# Which changes split 2p from 3s at threshold?

I take one nonrelativistic electron, in atomic units, in the model potential

$$V=-\frac{Z}{r(1+r/R)^2},\qquad R=bZ^{-1/3},$$

with $Z$ continuous. How does the charge at which each level becomes bound respond when I alter $V$?

## Starting point

In the equation for the reduced radial function $u$ at $E=0$, I substitute $r=Re^{2s}$ and $u=e^{s}\varphi(s)$:

$$-\varphi''+\kappa^2\varphi=gW\varphi,\qquad W=\operatorname{sech}^2 s,\quad \kappa=2l+1,\quad g=2ZR=2bZ^{2/3}.$$

A threshold is a solution with $\varphi\to0$ at both ends; by Sturm's oscillation theorem the level is bound at larger $g$. This Pöschl–Teller well has such a solution with $n_r$ nodes when

$$g=(n_r+\kappa)(n_r+\kappa+1).\tag{1}$$

Since $n=n_r+l+1$, I have $n_r+\kappa=n+l\equiv N$. Levels of equal $N$ therefore arrive together at $2ZR=N(N+1)$, or $Z_N=[N(N+1)/(2b)]^{3/2}$: the Madelung grouping.

The group $N=3$ holds eight electrons after the four of 1s and 2s, the places B to Mg. It has $g=12$ and, with $t=\tanh s$,

$$\varphi_{2p}=\operatorname{sech}^3s\quad(\kappa=3),\qquad \varphi_{3s}=(5t^2-1)\operatorname{sech}s\quad(\kappa=1).$$

An assumed $b=$ 2.1 gives $Z_3=$ 4.83, between Be and B. At fixed $b$, first-order shifts obey $\delta Z/Z=\tfrac32\,\delta g/g$.

## 1. Longer screening length

I replace $b$ by $b(1+\eta)$, $\eta>0$. The attraction grows at every radius, so both thresholds should fall, and equally, because $b$ enters through $g$ alone.

The formula for $Z_N$ gives the factor $(1+\eta)^{-3/2}$, so to first order $\delta Z/Z=-3\eta/2$ for both.

## 2. Added inverse-square attraction

I add $-\beta/(2r^2)$, $0<\beta<1/4$, keeping the boundary conditions on $\varphi$. Both thresholds should fall. Each $\kappa^2$ drops by $4\beta$, which moves the smaller $\kappa$ further, so 3s should bind first.

Equation (1) holds with $\kappa=\sqrt{(2l+1)^2-4\beta}$. To first order $\delta g=7\,\delta\kappa=-14\beta/(2l+1)$, hence

$$\frac{\delta Z}{Z}=-\frac{7\beta}{12}\ \ (2p),\qquad -\frac{7\beta}{4}\ \ (3s).$$

## 3. Reshaped screening

I replace $(1+r/R)^2$ by $(1+r/R)^2+4\epsilon r/R$, $\epsilon>-1$, so that $W=1/(\cosh^2s+\epsilon)$. Positive $\epsilon$ weakens the well, most strongly at $r=R$. The 2p function peaks there and decays as $e^{-3|s|}$, while 3s spreads out as $e^{-|s|}$. I expect both thresholds to rise, 2p further, and the reverse shifts for negative $\epsilon$.

The quotient $g=\int(\varphi'^2+\kappa^2\varphi^2)\,ds\big/\int W\varphi^2ds$ is stationary at a solution, so to first order

$$\frac{\delta g}{g}=\epsilon\,\frac{\int_{-1}^{1}(1-t^2)\varphi^2\,dt}{\int_{-1}^{1}\varphi^2\,dt}.$$

The ratio of integrals is $8/9$ for 2p and $8/15$ for 3s, hence

$$\frac{\delta Z}{Z}=\frac{4\epsilon}{3}\ \ (2p),\qquad \frac{4\epsilon}{5}\ \ (3s).$$

For finite $\epsilon$ the equation reads $[1+\epsilon(1-t^2)]\Lambda\varphi=g\varphi$, where $\Lambda=-\partial_t(1-t^2)\partial_t+\kappa^2/(1-t^2)$. I diagonalise it in the lowest 16 eigenfunctions of $\Lambda$, the associated Legendre functions $P_L^\kappa(t)$ with eigenvalues $L(L+1)$.

## Shifts of the model's threshold charge

"Full" means equation (1) for the first two changes and the diagonalisation for the third.

| Assumed change | $\delta Z$, 2p, first order | 2p, full | $\delta Z$, 3s, first order | 3s, full |
|---|---|---|---|---|
| $\eta=$ 0.05 | -0.362 | -0.341 | -0.362 | -0.341 |
| $\beta=$ 0.02 | -0.056 | -0.056 | -0.169 | -0.171 |
| $\epsilon=$ 0.05 | 0.322 | 0.325 | 0.193 | 0.193 |
| $\epsilon=$ -0.05 | -0.322 | -0.319 | -0.193 | -0.193 |

Every predicted sign holds, and each first-order shift lies within a tenth of the full one. Rescaling $R$ moves the group intact. The inverse-square attraction and positive $\epsilon$ bind 3s first. Negative $\epsilon$ binds 2p first, by 0.13 in $Z$, which is the Madelung order of smaller $n$ first within a group.

The reshaping parameter $\epsilon$ varies along the horizontal axis of the plot, which shows the 2p and 3s threshold charges at fixed $b=$ 2.1, from the diagonalisation and to first order. Each level is bound above its curve. The curves cross at $\epsilon=0$ and $Z_3=$ 4.83, and because the 2p curve is the steeper, 2p binds first to the left of the crossing and 3s to the right.

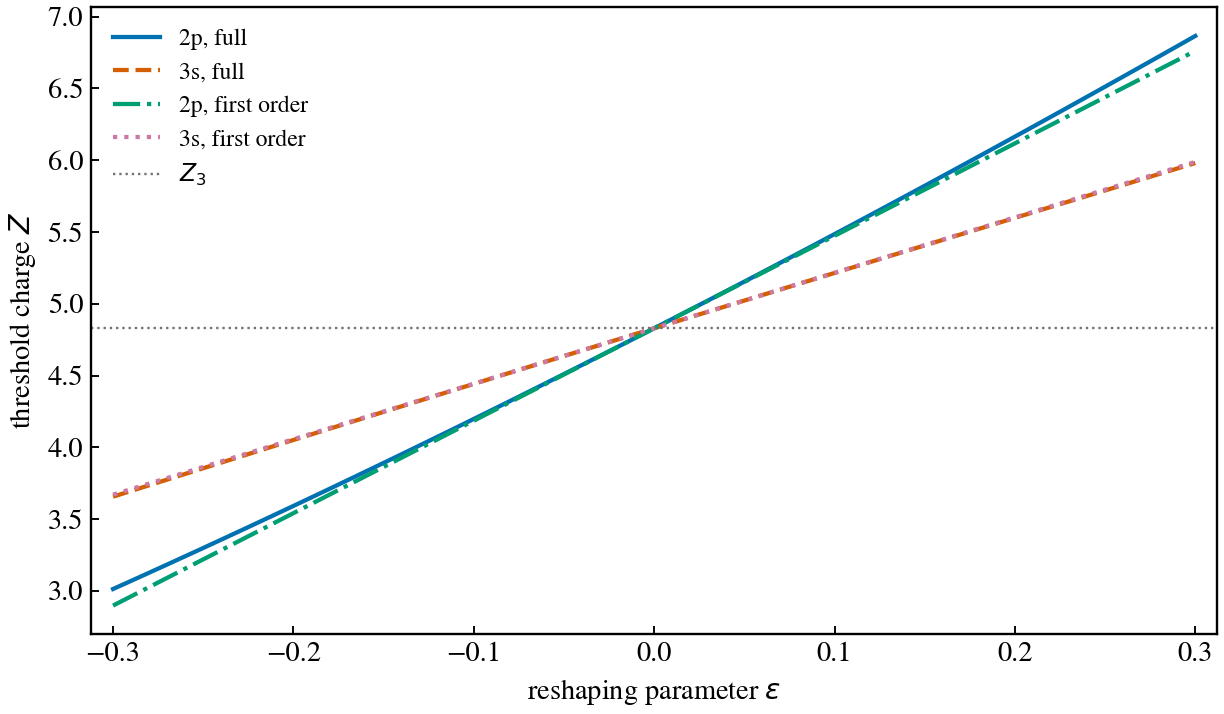

